# Clear layer above settling filler: a three-layer model

**Premises**

- Equal spheres: radius $a$, density excess $\Delta\rho>0$, initial volume fraction $\phi$, uniform through a compound of thickness $H$.
- Newtonian resin, $\mu(t)=\mu_0e^{t/\tau}$. Gelation is the limit $t\to\infty$.
- Vertical settling, no net volume flux, no inertia, no diffusion.
- Richardson–Zaki law: speed relative to the mould = Stokes speed × $(1-\phi)^m$.
- Three layers: clear resin (thickness $h$), suspension at $\phi$, sediment at rest (thickness $s$, fraction $\phi_s>\phi$). At $t=0$, $h=s=0$.

**Settling speed**

Weight less buoyancy equals Stokes drag:

$$\tfrac43\pi a^3\Delta\rho\,g=6\pi\mu a v\quad\Rightarrow\quad v=\frac{2\Delta\rho\,g a^2}{9\mu}.$$

With hindrance and curing,

$$u(t)=u_0e^{-t/\tau},\qquad u_0=\frac{2\Delta\rho\,g a^2(1-\phi)^m}{9\mu_0}.$$

**Two unknowns, two equations**

- Upper interface moves with the filler: $\dot h=u$.
- Sediment surface rises and collects filler: $\phi(u+\dot s)=\phi_s\dot s$.

Integrate from $t=0$:

$$h=u_0\tau\,(1-e^{-t/\tau}),\qquad s=\frac{\phi}{\phi_s-\phi}\,h.$$

The solution holds while $h+s<H$, that is, while

$$h<h_c=H\left(1-\frac{\phi}{\phi_s}\right).$$

**Final thickness**

- If $u_0\tau\le h_c$, the fronts do not meet at any finite time:

$$h_\infty=u_0\tau=\frac{2\Delta\rho\,g a^2\tau(1-\phi)^m}{9\mu_0}.$$

- If $u_0\tau>h_c$, they meet at $t_*=-\tau\ln[1-h_c/(u_0\tau)]$. All filler is then sediment at rest, so $h_\infty=h_c$.

**Numbers**

Given: silica spheres with $a=$ 10 µm, $H=$ 400 µm, $g=$ 9.81 m/s².

Assumed: $\Delta\rho=$ 1000 kg/m³, $\phi=$ 0.3, $\phi_s=$ 0.6, $m=$ 4.65, $\tau=$ 200 s, and two model resins, A and B, with the $\mu_0$ values below. The results belong to this model.

| | Resin A | Resin B |
|---|---|---|
| $\mu_0$ (Pa s) | 0.2 | 0.02 |
| $u_0$ (µm/s) | 0.208 | 2.08 |
| $u_0\tau$ (µm) | 41.5 | 415 |
| $h_c$ (µm) | 200 | 200 |
| Final clear layer (µm) | 41.5 | 200 |

- A: the sediment ends at 41.5 µm, and 317 µm of suspension remains between the fronts.
- B: the fronts meet at $t_*=$ 131 s, which cuts the layer off at $h_c$.

**Comparison with the general statement**

Drop the three-layer premise and let the sediment have any structure. Keep the fraction just below the upper interface at $\phi$. No filler crosses that interface, so

$$\phi(u-\dot h)=0\quad\Rightarrow\quad\dot h=u,$$

$$h_\infty=\int_0^\infty u\,dt=\frac{2\Delta\rho\,g a^2\tau(1-\phi)^m}{9\mu_0}.$$

This is the three-layer result for resin A. The sediment fraction $\phi_s$ drops out of the thickness and enters through the condition $u_0\tau\le h_c$ alone. Resin B violates that condition, so the general formula does not apply to it.

The general formula and the three-layer model give the same final clear layer when $\mu_0$ is at least 0.0415 Pa s; at lower $\mu_0$ the formula keeps rising, while the model stays at $h_c=$ 200 µm. Both are plotted against $\mu_0$ for $a=$ 10 µm, $H=$ 400 µm, $\Delta\rho=$ 1000 kg/m³, $\phi=$ 0.3, $\phi_s=$ 0.6, $m=$ 4.65 and $\tau=$ 200 s.

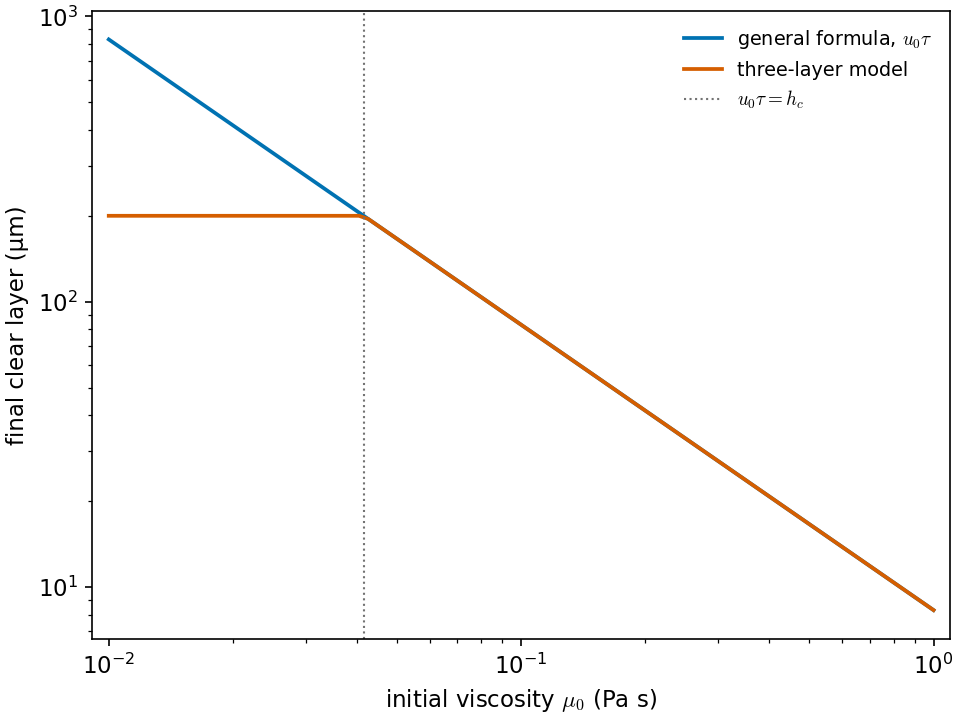

